# Levelling of a surface ripple during wet etching: comments on scales and limits

A solid etches by a first-order surface reaction with rate constant $k$ (a velocity). The etchant, of diffusivity $D$, crosses a stagnant layer of thickness $\delta$, and the mean surface recedes at speed $v$. A small ripple of wavenumber $q=2\pi/\lambda$ then decays as $e^{-\sigma t}$ with

$$\sigma=\frac{v\,q}{\tanh(q\delta)+Dq/k},\qquad \ell\equiv\frac{v}{\sigma}=\frac{\tanh(q\delta)}{q}+\frac{D}{k}. \tag{1}$$

The length $\ell$ is the mean depth removed while the ripple amplitude falls by a factor $e$.

**1. Beside "stagnant layer": what is held fixed.** Let $z$ point from the solid into the liquid, with $z=0$ at the mean surface and moving with it. The premises are:

- the liquid is at rest and $k$ is the same at every point and orientation of the surface;
- the outer edge $z=\delta$ stays flat, keeps its distance from the mean surface, and has the bulk concentration $c_0$;
- each mole of etchant consumed removes a solid volume $\Omega$;
- the ripple is treated to first order in its amplitude;
- the solution is dilute in the sense $\Omega c_0\ll1$.

The last premise makes the concentration quasi-steady. In the moving frame $\partial_t c+v\,\partial_z c=D\nabla^2c$. With lengths in units of $\delta$ and time in units of $\delta/v$, the left side carries the factor $v\delta/D$. Comment 2 gives $v\delta/D=\Omega c_0\,k\delta/(D+k\delta)<\Omega c_0$. The motion of the front also adds a term $vc$ to the surface balance. Its ratio to $kc$ is $v/k=\Omega c_s<\Omega c_0$, where $c_s$ is the concentration at the flat surface. As $\Omega c_0\to0$ at fixed $q\delta$ and $k\delta/D$, both terms drop out and $\nabla^2c=0$ remains.

**2. Beside "mean surface recedes at speed $v$".** For a flat surface $c=c_s+Gz$. The conditions $DG=kc_s$ and $c_s+G\delta=c_0$ give

$$G=\frac{kc_0}{D+k\delta},\qquad v=\Omega DG=\frac{\Omega Dc_0}{\delta+b},\qquad b\equiv\frac Dk. \tag{2}$$

The reaction thus acts as an additional diffusion length $b$ in series with $\delta$.

**3. Beside "decays": where the sign comes from.** Let the surface be $z=\varepsilon\cos qx$, so that $\cos qx=1$ marks a crest of solid. The solution of Laplace's equation that keeps $c=c_0$ at $z=\delta$ is

$$c=c_s+Gz+\varepsilon A\,\frac{\sinh q(\delta-z)}{\sinh q\delta}\cos qx .$$

The surface slope enters the flux and the recession speed at order $\varepsilon^2$. At order $\varepsilon$ the balance $D\,\partial_zc=kc$ on the surface reads

$$-DAq\coth q\delta=k(G+A)\quad\Rightarrow\quad A=-\frac{kG}{k+Dq\coth q\delta}.$$

The crest recedes faster than the mean by $\Omega k(G+A)\varepsilon$. Since

$$\Omega k(G+A)=\Omega DG\,\frac{q}{\tanh q\delta+Dq/k},$$

and $\Omega DG=v$, we get $\dot\varepsilon=-\sigma\varepsilon$ with $\sigma$ from (1). The crest reaches into richer solution ($G>0$). The faster consumption at the crest depletes the solution there and removes part of that advantage ($A<0$), but $G+A$ stays positive, so every ripple decays.

**4. Beside the variables: how many of them count.** The quantities $\sigma,\Omega,c_0,k,D,\delta,q$ involve length, time and amount of substance. They form four dimensionless groups, for instance

$$\frac{\sigma\delta^2}{D},\quad \Omega c_0,\quad X=q\delta,\quad B=\frac{k\delta}{D}=\frac{\delta}{b}.$$

The concentration problem is linear in $c_0$, so both $\sigma$ and $v$ are proportional to $\Omega c_0$, and their ratio does not contain it. Dimensional analysis therefore leaves $\ell/\delta$ as a function of two groups, and (1) supplies that function:

$$\frac{\ell}{\delta}=\frac{\tanh X}{X}+\frac1B. \tag{3}$$

Doubling the concentration halves the levelling time and leaves the depth to be removed unchanged.

**5. Beside "$\tanh(q\delta)$": long and short ripples.** Write $\tau=\tanh(q\delta)/q$, so that $\ell=\tau+b$. The derivative of $\tanh X/X$ is $(2X-\sinh2X)/(2X^2\cosh^2X)<0$. Hence $\tau$ falls steadily from $\delta$ at $q\to0$ to zero at $q\to\infty$. The expansions are

$$\ell=\delta+b-\tfrac13q^2\delta^3+\dots\quad(q\delta\ll1),$$

$$\ell=\frac1q+b-\frac2q\,e^{-2q\delta}+\dots\quad(q\delta\gg1).$$

The two asymptotes of $\tau$, $\delta$ and $1/q$, meet at $q\delta=1$, that is at $\lambda=2\pi\delta$. There $\tau$ is 0.762 $\delta$.

The long-ripple limit has an independent check. A wide region raised by $\varepsilon$ lies under a layer of thickness $\delta-\varepsilon$. By (2) it etches faster by $-\varepsilon\,\partial v/\partial\delta=\varepsilon v/(\delta+b)$, which is $\sigma\varepsilon$ with $\ell=\delta+b$.

**6. Beside "$Dq/k$": fast and slow reaction.** At fixed $q$ and $\delta$, a fast reaction ($b\ll\tau$) gives $\ell=\tau$ with the correction $+b$. A slow reaction ($b\gg\tau$) gives $\ell=b$ with the correction $+\tau$. As $k\to0$ the depth $\ell$ grows without bound: a surface under pure reaction control recedes without levelling.

The crossover $\tau=b$ is the condition $\tanh X=X/B$. Because $\tau<\delta$ for every $q>0$, it has a solution when $B>1$, and none when $B\le1$. In the latter case $b$ exceeds $\tau$ for every ripple. For $B\gg1$ the solution is

$$X_*=B\,(1-2e^{-2B}+\dots),\qquad q_*\simeq\frac kD,\qquad \lambda_*\simeq\frac{2\pi D}{k}.$$

**7. Beside "one e-fold per $\lambda/2\pi$ removed": a window with two ends.** The rule $\ell=1/q$ needs $\tanh q\delta\to1$ and $Dq/k\to0$ together, hence

$$\frac{2\pi D}{k}\ll\lambda\ll2\pi\delta ,$$

which requires $B\gg1$. Shortening the ripple at fixed $k$ leads out of the window: $\ell$ then tends to $D/k$, and $\sigma$ saturates at $vk/D$.

From (3), $q\ell=\tanh X+X/B$. This rises steadily from zero to infinity, so it equals 1 at a single wavelength. There the finite layer and the finite reaction rate cancel. For $B\gg1$ the condition $1-\tanh X=X/B$ becomes $2e^{-2X}=X/B$, or $2Xe^{2X}=4B$, so

$$X_0\simeq\tfrac12W(4B),$$

where $W$ is the Lambert function, defined by $We^W=y$ for argument $y$. Ripples shorter than $2\pi\delta/X_0$ need more removal than $\lambda/2\pi$, and longer ones need less.

**8. Beside "rate": depth and time obey different scalings.** Inserting (2) into (1) gives the rate at fixed bulk concentration,

$$\sigma=\frac{\Omega Dc_0}{(\delta+b)(\tau+b)}=\Omega c_0k\,\frac{b}{(\delta+b)(\tau+b)}. \tag{4}$$

One factor in the denominator comes from the mean etch rate and the other from the ripple. The limits in $b=D/k$ are

$$\sigma=\frac{\Omega Dc_0}{\delta\tau}\left[1-b\left(\frac1\delta+\frac1\tau\right)+\dots\right]\quad(b\ll\tau),$$

$$\sigma=\frac{\Omega c_0k^2}{D}\left[1-\frac{\delta+\tau}{b}+\dots\right]\quad(b\gg\delta).$$

For short ripples $\tau\ll\delta$, and an intermediate range $\tau\ll b\ll\delta$ opens. In it

$$\sigma=\frac{\Omega c_0k}{\delta}\left[1-\frac b\delta-\frac\tau b+\dots\right],$$

which to leading order contains neither $D$ nor $q$. The crossovers lie at $b=\tau$ and $b=\delta$.

At fixed $k$, $\delta$ and $q$ the rate first rises with $D$ and then falls. The denominator of $b/[(\delta+b)(\tau+b)]$, divided by $b$, is $\delta+\tau+b+\delta\tau/b$, which is least at $b=\sqrt{\delta\tau}$. Hence

$$D_{\max}=k\sqrt{\delta\tau},\qquad \sigma_{\max}=\frac{\Omega c_0k}{(\sqrt\delta+\sqrt\tau)^2}.$$

The depth $\ell=\tau+D/k$ rises with $D$ throughout. Below $D_{\max}$, a larger diffusivity therefore saves time and costs material.

**9. Beside "thickness $\delta$": thin and thick layers.** At fixed $q$ and $b$, (4) gives

$$\sigma=\frac{\Omega c_0k^2}{D}\left[1-\frac{2\delta}{b}+\dots\right]\quad(\delta\ll b,\ q\delta\ll1),$$

$$\sigma=\frac{\Omega Dc_0}{\delta\,(1/q+b)}\left[1-\frac b\delta+\dots\right]\quad(\delta\gg b,\ q\delta\gg1).$$

Thinning the layer raises $\sigma$, since $\delta$ and $\tau$ both decrease. It also lowers $\ell$, from $1/q+b$ towards $b$.

**10. Numbers for a model of InP polishing in dilute bromine solution.** The bulk concentration is set to 50 mol/m³. The assumed parameters are $D=$ 10⁻⁵ cm²/s, $k=$ 0.1 cm/s, $\delta=$ 50 µm and $\Omega=$ 10 cm³/mol. The results belong to this model.

It has $\Omega c_0=$ 5.00 × 10⁻⁴, $b=$ 1 µm and $B=$ 50. The mean etch rate is $v=$ 9.80 nm/s. The crossovers lie at $2\pi D/k=$ 6.28 µm and $2\pi\delta=$ 314 µm.

| $\lambda$ (µm) | $1/q$ (µm) | $\tau$ (µm) | $\ell$ (µm) | $1/\sigma$ (s) |
|---|---|---|---|---|
| 2 | 0.318 | 0.318 | 1.32 | 134 |
| 20 | 3.18 | 3.18 | 4.18 | 427 |
| 100 | 15.9 | 15.9 | 16.9 | 1720 |
| 1000 | 159 | 48.4 | 49.4 | 5040 |

In the first row $b$ exceeds $\tau$, so the reaction sets most of the depth. In the last row $\ell$ is below $1/q$, because the finite layer limits $\tau$.

The wavelength $\lambda$ is varied in the plot of the depth $\ell$, with $b=$ 1 µm and $\delta=$ 50 µm held fixed. The depth levels off at $b$ for short ripples and at $\delta+b$ for long ones. In between it comes close to the line $1/q$ and crosses it once, from above to below.

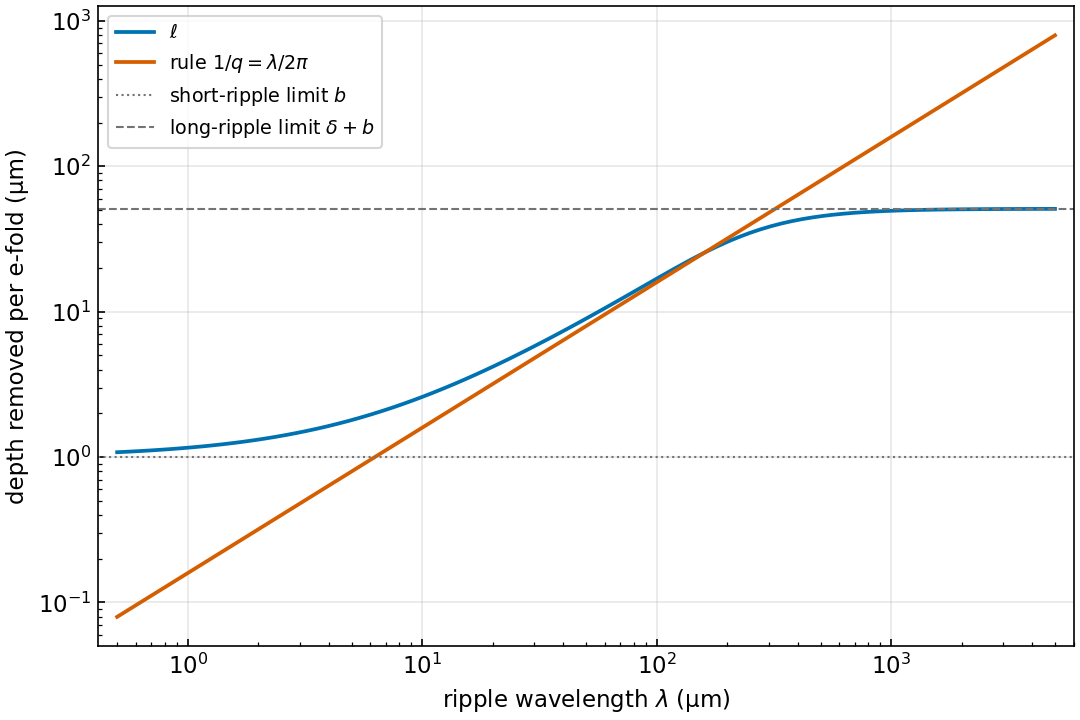

The depth equals $\lambda/2\pi$ at $\lambda=$ 161 µm, and the Lambert formula gives 160 µm. The rule of comment 7 holds within 10 % for wavelengths from 62.8 to 233 µm.

To reduce the ripple of 20 µm wavelength tenfold, the model must lose $\ell\ln10=$ 9.63 µm of solid. For the ripple of 100 µm, $D_{\max}=$ 2.82 × 10⁻⁴ cm²/s. The assumed $D$ is smaller, so at this wavelength a moderate increase of $D$ at fixed $k$ and $\delta$ shortens the levelling time and increases the depth removed per e-fold.